\section*{Limiting liquidus slope of an ionic melt}

\subsection*{Question}

A molten salt solvent, component 1, has the formula A$_p$B$_q$ with cation A and anion B. A little solute, component 2, is dissolved in it. Both salts are fully dissociated in the melt, and the solid that freezes out is pure solvent. An ion is called foreign if its species is absent from the pure solvent, and $\nu$ is the number of foreign ions in one formula unit of solute. The pressure is constant, $x_2$ is the mole fraction of solute formula units, and $\Delta H_{\mathrm{fus}}$ is the enthalpy of fusion per mole of solvent formula units at the melting temperature $T_m$.

\begin{enumerate}
\item[(a)] Show from the Temkin model that the liquidus starts with the slope
\begin{equation}
\left.\frac{dT}{dx_2}\right|_{x_2=0}=-\frac{\nu R T_m^2}{\Delta H_{\mathrm{fus}}}.
\label{eq:result}
\end{equation}
\item[(b)] Derive the same slope from the chemical potential of the solute, without the Temkin activity.
\item[(c)] State what each route assumes.
\item[(d)] Evaluate the slope for Na$_2$SO$_4$ in NaCl, in a model with an assumed melting temperature of 1100~K and an assumed enthalpy of fusion of 30~kJ/mol that does not depend on temperature.
\end{enumerate}

\subsection*{Solution (a): solvent activity}

Let $n_1$ and $n_2$ be the moles of solvent and solute in the melt. One formula unit of solute brings $s_A$ ions A, $s_B$ ions B, $\nu_c$ foreign cations and $\nu_a$ foreign anions, so that $\nu=\nu_c+\nu_a$. In the Temkin model cations mix at random on cation sites and anions at random on anion sites. The Gibbs energy of the melt is
\begin{equation}
G=n_1g_1(T)+n_2g_2(T)+RT\sum_{\mathrm{cations}}n_i\ln X_i+RT\sum_{\mathrm{anions}}n_i\ln X_i ,
\label{eq:temkin}
\end{equation}
where $X_i$ is the fraction of ion $i$ on its own sublattice, $g_1$ is the molar Gibbs energy of the pure liquid solvent, and $g_2$ depends on temperature alone.

Differentiate with respect to $n_1$ at fixed $n_2$. On each sublattice the fractions sum to one, so $\sum n_i\,d\ln X_i=0$, and what remains is the logarithm multiplied by the change in $n_i$. One mole of solvent adds $p$ moles of A and $q$ moles of B. Hence
\begin{equation}
\mu_1=g_1+RT\ln a_1,\qquad \ln a_1=p\ln X_A+q\ln X_B .
\label{eq:activity}
\end{equation}

With $y=n_2/n_1=x_2/(1-x_2)$ the two fractions are
\begin{equation}
X_A=\frac{p+s_Ay}{p+(s_A+\nu_c)y},\qquad
X_B=\frac{q+s_By}{q+(s_B+\nu_a)y}.
\end{equation}
To first order in $y$, $\ln X_A=-\nu_cy/p$ and $\ln X_B=-\nu_ay/q$. The numbers $s_A$ and $s_B$ of common ions cancel, and so do the factors $p$ and $q$ in (\ref{eq:activity}). Since $y=x_2$ to first order,
\begin{equation}
\left.\frac{d\ln a_1}{dx_2}\right|_{x_2=0}=-(\nu_c+\nu_a)=-\nu .
\label{eq:limit}
\end{equation}

On the liquidus $\mu_1$ equals the molar Gibbs energy $g_S(T)$ of the pure solid. With $\Delta g=g_1-g_S$ this reads $\ln a_1=-\Delta g/(RT)$. The Gibbs--Helmholtz equation gives
\begin{equation}
\frac{d\ln a_1}{dT}=\frac{\Delta h(T)}{RT^2},
\label{eq:gh}
\end{equation}
where $\Delta h(T)$ is the molar enthalpy of the pure liquid less that of the solid, and $\Delta h(T_m)=\Delta H_{\mathrm{fus}}$. At $x_2=0$ the liquidus passes through $T_m$. Dividing (\ref{eq:limit}) by the value of (\ref{eq:gh}) at $T_m$ gives (\ref{eq:result}).

\subsection*{Solution (b): solute potential and Gibbs--Duhem relations}

This route counts the placements of the foreign ions in a dilute melt. Let the solute formula contain $\nu_j$ foreign ions of species $j$, with $\sum_j\nu_j=\nu$. Each such ion may take, independently of the others, any of $M_j=m_jn_1N_{\mathrm{Av}}$ positions, where $m_j$ is a constant and $N_{\mathrm{Av}}$ is the Avogadro constant. There are $N_j=\nu_jn_2N_{\mathrm{Av}}$ ions of species $j$, and they are indistinguishable. The number of placements is therefore taken as
\begin{equation}
W=\prod_j\frac{M_j^{N_j}}{N_j!}.
\end{equation}
Common ions contribute no factor, because exchanging one with a solvent ion of the same species produces no new arrangement.

With Stirling's formula $\ln N!=N\ln N-N$ for large $N$, the term $-k_BT\ln W$ turns the Gibbs energy into
\begin{equation}
G=n_1g_1(T)+n_2c(T)+RT\,n_2\sum_j\nu_j\left[\ln\frac{\nu_jn_2}{m_jn_1}-1\right].
\label{eq:dilute}
\end{equation}
Here $c(T)$ holds the interaction of the solute's ions with the surrounding solvent. The solute potential follows as
\begin{equation}
\mu_2=\frac{\partial G}{\partial n_2}=c(T)+RT\sum_j\nu_j\ln\frac{\nu_jy}{m_j},
\qquad
y\,\frac{\partial\mu_2}{\partial y}=\nu RT .
\label{eq:mu2}
\end{equation}

At constant pressure the Gibbs--Duhem relations of the melt and of the pure solid, each per mole of solvent, are
\begin{equation}
s_L\,dT+d\mu_1+y\,d\mu_2=0,\qquad s_S\,dT+d\mu_1=0 ,
\end{equation}
where $s_L$ is the entropy of the whole melt divided by $n_1$, and $s_S$ is the molar entropy of the solid. Along the liquidus $d\mu_1$ is the same in both phases. Subtraction removes it:
\begin{equation}
\left(s_L-s_S+y\frac{\partial\mu_2}{\partial T}\right)dT+\nu RT\,dy=0 .
\label{eq:clap}
\end{equation}

The entropy of the melt follows from (\ref{eq:dilute}) as $s_L=-(\partial G/\partial T)/n_1$. With $s_1=-dg_1/dT$ for the pure liquid,
\begin{equation}
s_L=s_1-y\frac{dc}{dT}-Ry\sum_j\nu_j\left[\ln\frac{\nu_jy}{m_j}-1\right].
\end{equation}
When $y\,\partial\mu_2/\partial T$ is added, the terms in $dc/dT$ and the logarithms cancel, which leaves $s_1+\nu Ry$. Equation (\ref{eq:clap}) becomes
\begin{equation}
\frac{dT}{dy}=-\frac{\nu RT}{\Delta s(T)+\nu Ry},\qquad \Delta s=s_1-s_S .
\label{eq:ode}
\end{equation}
At $y=0$ the temperature is $T_m$. Pure solid and pure liquid coexist there, so $\Delta s(T_m)=\Delta H_{\mathrm{fus}}/T_m$. Since $dy/dx_2=1$ at $x_2=0$, the slope is again (\ref{eq:result}).

\subsection*{Solution (c): assumptions}

\textbf{Both routes} assume equilibrium at constant pressure, a solid of pure solvent, full dissociation into the stated ions, and $\Delta H_{\mathrm{fus}}>0$.

\textbf{Route (a)} assumes the Temkin form (\ref{eq:temkin}): two separate sublattices, random mixing on each, and no further term that depends on composition beyond those linear in $n_1$ and $n_2$. It then needs the equality of the solvent potentials and the Gibbs--Helmholtz equation.

\textbf{Route (b)} assumes that the foreign ions are placed independently of one another and that the number of positions is proportional to the amount of solvent. It does not use the site fractions of the solvent ions. It then needs the Gibbs--Duhem relation in each phase.

The functions $g_2(T)$ and $c(T)$ drop out, so neither route requires a value for the energy of dissolving the solute.

\subsection*{Solution (d): Na$_2$SO$_4$ in NaCl}

The solvent has $p=q=1$. Each Na$_2$SO$_4$ brings two common ions Na$^+$ and one foreign ion SO$_4^{2-}$, which is counted as a single anion. Hence $\nu=1$. All cations are Na$^+$, so $X_{\mathrm{Na}}=1$ and
\begin{equation}
a_1=X_{\mathrm{Na}}X_{\mathrm{Cl}}=1-x_2 .
\end{equation}
With the assumed parameters the slope of the model is
\begin{equation}
\left.\frac{dT}{dx_2}\right|_{x_2=0}=-\frac{RT_m^2}{\Delta H_{\mathrm{fus}}}=-335\ \mathrm{K}.
\end{equation}
The tangent at $x_2=0.01$ thus lies 3.35~K below $T_m$.

\textbf{Check at finite composition.} For constant $\Delta H_{\mathrm{fus}}$, integration of (\ref{eq:gh}) and of (\ref{eq:ode}) gives, respectively,
\begin{equation}
T_{(a)}=\frac{T_m}{1-\beta\ln(1-x_2)},\qquad
T_{(b)}=\frac{T_m}{1+\beta x_2/(1-x_2)},\qquad
\beta=\frac{RT_m}{\Delta H_{\mathrm{fus}}}.
\end{equation}
The table lists the lowering of the liquidus divided by $x_2$, in kelvin.

\begin{center}
\begin{tabular}{ccc}
\hline
$x_2$ & $(T_m-T_{(a)})/x_2$ & $(T_m-T_{(b)})/x_2$\\
\hline
0.04 & 338.0 & 344.9\\
0.02 & 336.7 & 340.1\\
0.01 & 336.0 & 337.7\\
\hline
\end{tabular}
\end{center}

From row to row both columns move closer to the limiting value of 335.3~K.

\textbf{Check of the count.} If K$_2$SO$_4$ is dissolved in the same solvent instead, two K$^+$ and one SO$_4^{2-}$ are foreign, so $\nu=3$. The Temkin activity is then
\begin{equation}
a_1=\frac{1-x_2}{1+x_2}\,(1-x_2),
\end{equation}
whose logarithm starts as $-3x_2$, and the slope of the model is $-1010$~K. Both solutes release three ions per formula unit. The slopes differ by a factor of three because the two Na$^+$ of Na$_2$SO$_4$ are already present in the solvent.

Compared with Na$_2$SO$_4$, K$_2$SO$_4$ lowers the liquidus of NaCl much more steeply, as the figure shows for the Temkin activities of the two melts, each with its limiting tangent, at fixed $T_m=1100$~K and $\Delta H_{\mathrm{fus}}=30$~kJ/mol. Both liquidus curves start at $T_m$ along their tangents. At larger $x_2$ the curve for K$_2$SO$_4$ runs visibly above its tangent, while the one for Na$_2$SO$_4$ stays close to its own and slightly below it.

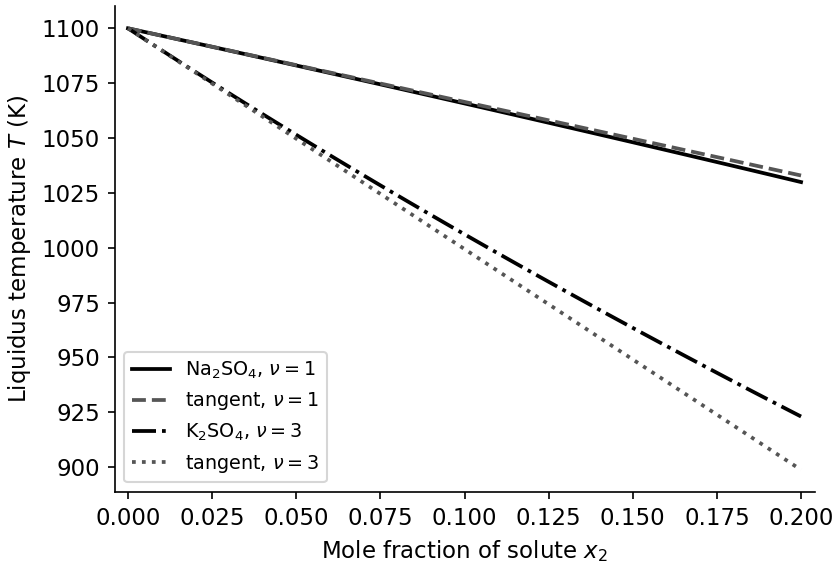

